Appendix A. Bound sheet charge at a coherent nitride heterointerface

A.1 Premises and conventions

A lower crystal L and an upper crystal U meet in the plane z = 0. The z axis is the upward normal and points from L into U. The symbols P and E denote the z components of the macroscopic polarisation and electric field. Tensor indices 1 and 2 refer to two orthogonal directions in the plane, and index 3 to z. SI units are used, e > 0 is the elementary charge, ε₀ is the vacuum permittivity, and a dipole moment points from negative to positive charge. Strain u and stress T are positive in tension. The derivation rests on five premises.

(i) Both crystals have the hexagonal wurtzite structure, with the sixfold axis of its point group along z. An alloy is treated as a uniform crystal with averaged properties. The crystal direction +c points from a metal atom to the nitrogen atom bonded to it along the axis. The polarity index is s = +1 if +c points upward (metal-polar) and s = −1 if it points downward (nitrogen-polar). Both crystals have the same s.

(ii) The interface is planar, laterally unbounded and coherent. Both crystals take the in-plane lattice constant a imposed by a thick substrate, and therefore have the same in-plane cell area A = (√3/2)a². Laterally averaged quantities are functions of z alone, and the averaged field is along z.

(iii) The nuclei and bound electrons can be grouped into neutral units of finite height, one per in-plane cell in each metal–nitrogen bilayer. The grouping continues through the interface and leaves no charge over. Mobile carriers, ionised impurities and charged traps are counted separately as free charge.

(iv) Outside a thin transition region each crystal has its bulk properties at a common, uniform temperature. Its response is reversible and is taken to first order in strain and field.

(v) The stack is in mechanical equilibrium without body forces, and its top surface is free of traction.

A.2 From dipoles to a sheet charge

Consider one unit, with charges qₖ at heights zₖ; for a continuous charge cloud the sums below become integrals. Neutrality means Σqₖ = 0, so the dipole moment μ = Σqₖzₖ is independent of the origin. A plane of such units, one per area A, has the laterally averaged charge density (1/A)Σqₖδ(z − zₖ). With θ the unit step function, define

Π₁(z) = −(1/A) Σ qₖ θ(z − zₖ).   (A1)

Below the unit every step function is zero, and above it the charges sum to zero, so Π₁ vanishes outside the unit. Since dθ/dz = δ, the charge density of the plane of units is −dΠ₁/dz. Integration up to any height Z above the unit gives

∫Π₁ dz = −(1/A) Σ qₖ(Z − zₖ) = μ/A,   (A2)

where the term in Z drops out by neutrality.

Let Π(z) be the sum of the functions Π₁ of all bilayers. The laterally averaged bound charge density of the whole stack is then −dΠ/dz. In a uniform region Π is periodic with the bilayer spacing d, because successive bilayers are related by the screw axis of the wurtzite structure and have the same lateral average. There is one unit per period, so by (A2) the mean of Π is μ/(Ad).

The macroscopic polarisation P(z) is defined by taking two successive running averages of Π, one over the spacing d_L of the lower crystal and one over the spacing d_U of the upper crystal. The order of the two averages is immaterial. In a uniform region of either crystal, the average over its own period replaces Π by its mean, and the other average leaves this constant unchanged. There

P = p/A,   with p = μ/d.   (A3)

The quantity p has the dimension of a charge and will be called the cell polarisation. A running average commutes with differentiation, so the macroscopic bound charge density, averaged in the same way, is

ρ_b = −dP/dz.   (A4)

Choose a plane z₋ in a uniform region below the interface and a plane z₊ in a uniform region above it. The bound charge per unit area between them is the integral of (A4):

σ_b = −∫ (dP/dz) dz = P(z₋) − P(z₊).   (A5)

An upward polarisation of the lower crystal thus contributes positive charge, and an upward polarisation of the upper crystal contributes negative charge. The profile of P between the two planes does not enter (A5). Displaced atoms at the junction, a graded composition or a coherent interlayer therefore redistribute the bound charge without changing its total, provided that premise (iii) holds and the two outer polarisations stay the same.

A.3 The zero of the polarisation

By (A3) and the common cell area of premise (ii), equation (A5) can be written

σ_b = [p(z₋) − p(z₊)]/A.   (A6)

The grouping into units is not unique. Suppose that every unit hands one of its charges, of the same value q throughout the stack, to the unit above it. All units remain neutral and no charge has moved. In a uniform region each unit has lost a charge q and gained an equal one lying a distance d lower, so μ changes by −qd and p by −q. This change is the same in both crystals, whatever their spacings, and it cancels in (A6).

More generally, (A6) is unchanged when any common constant is subtracted from p in both crystals. The component of the cell polarisation along +c is p_c = sp. Since s is common to both crystals, a constant p_ref may equally be subtracted from p_c. From here on p_c is measured from one such reference, the same charge per cell for every composition. This shifts P by a constant throughout the stack and leaves (A3) to (A6) in force.

For a crystal with unstrained lattice constant a₀ and cell area A₀ = (√3/2)a₀², the spontaneous polarisation is defined as

P_sp = p_c/A₀ at zero strain and zero field.   (A7)

It is a component along +c and hence a constant of the crystal, independent of how the crystal is oriented in the stack.

A.4 Polarisation of a strained crystal

For s = +1 the crystal axes coincide with the axes of the stack. For s = −1 they are turned by a half turn about axis 1, which reverses axes 2 and 3. The component of a vector along the sixfold axis acquires one factor s, so the components along +c are

P_c = sP,   E_c = sE.   (A8)

A diagonal component of the strain or stress carries the same index twice and keeps its sign. The symbols u₁₁, u₂₂, u₃₃ and T₃₃ therefore serve in both frames.

A rotation of the point group about the sixfold axis leaves p_c unchanged. A term of p_c that is linear in the strain consequently keeps its value when the strain is replaced by its average over these rotations. That average removes the three shear components and the difference u₁₁ − u₂₂, and retains u₁₁ + u₂₂ and u₃₃. The general first-order form is therefore

p_c = A₀[P_sp + e₃₁(u₁₁ + u₂₂) + e₃₃u₃₃ + ε₀(κ − 1)E_c].   (A9)

This equation defines the axial dielectric constant κ at fixed strain and the proper piezoelectric constants e₃₁ and e₃₃. The latter are strain derivatives of p_c/A₀ and so do not depend on p_ref.

Coherence stretches both in-plane lattice vectors from the length a₀ to the length a without changing the angle between them. Hence

u₁₁ = u₂₂ = η = (a − a₀)/a₀,   u₁₂ = 0,   A = A₀(1 + η)².   (A10)

A crystal whose own lattice constant is smaller than a has η > 0 and is in tension. Divide (A9) by A, use 1/(1 + η)² = 1 − 2η + …, and keep the terms of first order in strain and field, as premise (iv) prescribes:

P_c = P_sp + 2(e₃₁ − P_sp)η + e₃₃u₃₃ + ε₀(κ − 1)E_c.   (A11)

The term −2ηP_sp expresses the spreading of the cell polarisation over a changed area. The coefficient e₃₁ − P_sp, which is the derivative of P_c itself with respect to u₁₁, is called the improper piezoelectric constant. No such term accompanies u₃₃, because an axial strain leaves A unchanged.

A.5 The axial strain

The axial strain in (A11) is fixed by the mechanical conditions. For stresses that are functions of z alone, equilibrium requires

dT₁₃/dz = dT₂₃/dz = dT₃₃/dz = 0,

and the same three components are continuous across the interface. They vanish at the top surface by premise (v), so they vanish in both crystals.

Let C₁₃, C₃₃ and C₄₄ be the elastic constants at fixed field, with C₃₃ and C₄₄ positive for a stable crystal. With no in-plane field, Hooke's law for hexagonal symmetry gives T₁₃ = 2C₄₄u₁₃ and T₂₃ = 2C₄₄u₂₃, so both shear strains are zero.

The normal stress contains a term in the field. For a reversible response the electric enthalpy density is a function of state; its derivative with respect to u₃₃ is T₃₃, and its derivative with respect to E is −(ε₀E + P). Equality of the mixed second derivatives gives the Maxwell relation ∂T₃₃/∂E = −∂P/∂u₃₃, and by (A8) and (A11) the right side is −se₃₃. The condition of vanishing normal stress thus reads

T₃₃ = 2C₁₃η + C₃₃u₃₃ − se₃₃E = 0,   (A12)

with the solution

u₃₃ = −2(C₁₃/C₃₃)η + se₃₃E/C₃₃.   (A13)

Insert (A13) into (A11), multiply by s to return to the upward normal, and use s² = 1. Collecting the terms with and without the field gives

P = s(P_sp + P_pz) + ε₀(κ* − 1)E,   (A14)

where the piezoelectric polarisation along +c is

P_pz = 2ηg,   g = e₃₁ − P_sp − e₃₃C₁₃/C₃₃,   (A15)

and

κ* = κ + e₃₃²/(ε₀C₃₃).   (A16)

The three terms of g arise, in order, from the change of the cell polarisation under in-plane strain, from the change of cell area, and from the axial strain that accompanies the in-plane strain. The strain induced by the field is contained in κ*, the dielectric constant of a layer that is clamped in the plane and free along the axis.

A.6 The interface charge

Write P_L and P_U for the zero-field part s(P_sp + P_pz) of (A14) in the two crystals, and E_L and E_U for the fields at z₋ and z₊. Substitution of (A14) into (A5) gives

σ_b = P_L − P_U + ε₀(κ*_L − 1)E_L − ε₀(κ*_U − 1)E_U.   (A17)

If σ_f is the free charge per unit area between the two planes, Gauss's law states that ε₀(E_U − E_L) = σ_b + σ_f. Moving the field terms of (A17) to the left side yields

ε₀(κ*_U E_U − κ*_L E_L) = σ + σ_f,   (A18)

in which the source term that is independent of the fields is

σ = P_L − P_U = s[(P_sp,L + P_pz,L) − (P_sp,U + P_pz,U)].   (A19)

This is the fixed bound sheet charge of the interface: the polarisation of the lower crystal minus that of the upper crystal, each projected on the upward normal and each the sum of a spontaneous and a piezoelectric part. It holds under premises (i) to (v). The field-induced part of the bound charge is accounted for by the dielectric constants in (A18) and is not to be added to σ.

If the lower crystal is itself the thick substrate, then a equals its unstrained lattice constant a_L, so its in-plane strain η_L vanishes by (A10) and P_pz,L vanishes by (A15). With a_U the unstrained lattice constant of the upper crystal, (A15) and (A19) become

σ = s[P_sp,L − P_sp,U − 2η_U g_U],   η_U = (a_L − a_U)/a_U.   (A20)

Four consequences follow.

Polarity. The bracket in (A19) consists of lattice constants and of coefficients defined in the crystal frame, none of which depends on s. Inverting the polarity of both crystals, with their order in the stack kept, therefore reverses the sign of σ and preserves its magnitude. Exchanging the two crystals at fixed s and fixed a does the same.

Thickness and lattice matching. No layer thickness appears in (A19), so σ is the same for all thicknesses at which the premises hold. For a_U = a_L, equation (A20) reduces to σ = s(P_sp,L − P_sp,U). A lattice-matched interface is thus charged whenever the two spontaneous polarisations differ.

Independence of the reference. Lowering p_ref by Δp raises the spontaneous polarisation of each crystal by Δp/A₀ = (Δp/A)(1 + η)², and leaves e₃₁ and e₃₃ unchanged. By (A15) the sum P_sp + P_pz then changes by

(Δp/A)(1 + η)²(1 − 2η) = (Δp/A)(1 − 3η² − 2η³).   (A21)

The leading term is common to both crystals and cancels in (A19), and no term of first order in η is present. The result is therefore independent of the reference to the order at which it was derived. If the term −P_sp were omitted from g, the factor 1 − 2η would be missing from (A21), and σ would change by the first-order amount 2s(Δp/A)(η_L − η_U). Proper piezoelectric constants must accordingly be combined with that term.

Compensating electrons. Let the free charge between the planes be a sheet of electrons of areal density n_s, so that σ_f = −en_s, and let the field vanish at z₋, below the electrons. Equation (A18) then gives

en_s = σ − ε₀κ*_U E_U.   (A22)

The electron density equals σ/e when the upper crystal is free of field, which requires σ > 0. It is smaller than σ/e when the field in the upper crystal points upward.

A.7 Numerical illustration: nearly lattice-matched InAlN on GaN

Take a coherent layer of InₓAl₁₋ₓN with x = 0.17 on a thick GaN crystal with no in-plane strain, first with s = +1. The stack is represented by a model in which the alloy's lattice constant is assumed to be linear in x and its spontaneous polarisation quadratic in x:

a_U = (1 − x)a_AlN + x a_InN,   (A23)

P_sp,U = (1 − x)P_sp,AlN + xP_sp,InN + Bx(1 − x).   (A24)

All values in the following list are assumed parameters, with the spontaneous polarisations referred to one common p_ref. The results that rest on them are those of the model.

Lower crystal (model GaN): a_L = 0.319 nm, P_sp,L = −0.03 C/m².
Model AlN: a_AlN = 0.311 nm, P_sp,AlN = −0.09 C/m².
Model InN: a_InN = 0.354 nm, P_sp,InN = −0.04 C/m².
Bowing coefficient: B = 0.07 C/m².
Proper piezoelectric constants of the alloy: e₃₁ = −0.5 C/m², e₃₃ = 1.5 C/m².
Elastic constants of the alloy: C₁₃ = 100 GPa, C₃₃ = 350 GPa.

Setting a_U = a_L in (A23) gives the lattice-matched composition

x₀ = (a_L − a_AlN)/(a_InN − a_AlN) = 0.186.

The chosen composition lies below x₀. Its lattice constant is a_U = 0.3183 nm, so the layer is in tension, with η_U = 0.217 %. By (A13) its axial strain at zero field is u₃₃ = −0.124 %.

Equation (A24) gives P_sp,U = −0.0716 C/m². Equation (A15) gives g_U = −0.857 C/m² and P_pz,U = −0.00372 C/m². The two contributions to (A20) are therefore

spontaneous: P_sp,L − P_sp,U = 0.0416 C/m²,
piezoelectric: −P_pz,U = 0.00372 C/m².

Both are positive, and their sum is

σ = 0.0453 C/m²,   σ/e = 2.83 × 10¹³ cm⁻².

This amounts to 0.0249 elementary charges per in-plane cell of area A = 0.0881 nm². The piezoelectric part supplies 8.19 % of the total. At x₀ that part vanishes, and the spontaneous polarisations, with (A24) evaluated at x₀, leave σ/e = 2.50 × 10¹³ cm⁻².

How do the two contributions share the charge as the composition moves away from lattice matching? The plot shows σ from (A20) and its two parts against x for a coherent layer on the model GaN, with s = +1 and the alloy's e₃₁, e₃₃, C₁₃ and C₃₃ held at their assumed values. The spontaneous part stays positive over the range shown, while the piezoelectric part adds to it in tension, below x₀ = 0.186, and opposes it in compression, above x₀, where it eventually prevails and reverses the sign of σ.

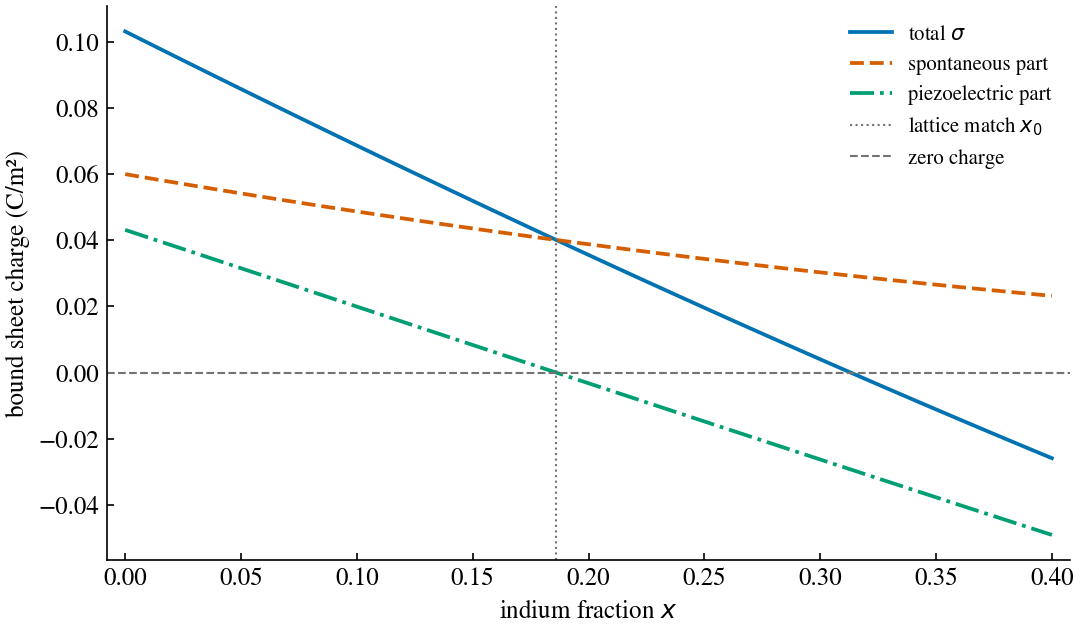

To convert the charge at x = 0.17 into a field, take for κ*_L the compiled static dielectric constant of GaN along c, 10.4 at 300 K (Ioffe Institute). If the upper layer is free of field and no free charge lies between the two planes, (A18) gives

E_L = −σ/(ε₀κ*_L) = −4.92 MV/cm.

This field points downward and draws electrons in the lower crystal towards the interface. By (A22) it is fully screened by an electron sheet of density n_s = 2.83 × 10¹³ cm⁻². For the nitrogen-polar stack of the same two model crystals, s = −1, the bound sheet charge is σ = −0.0453 C/m², and under the same conditions the field has the same magnitude and drives electrons away from the interface.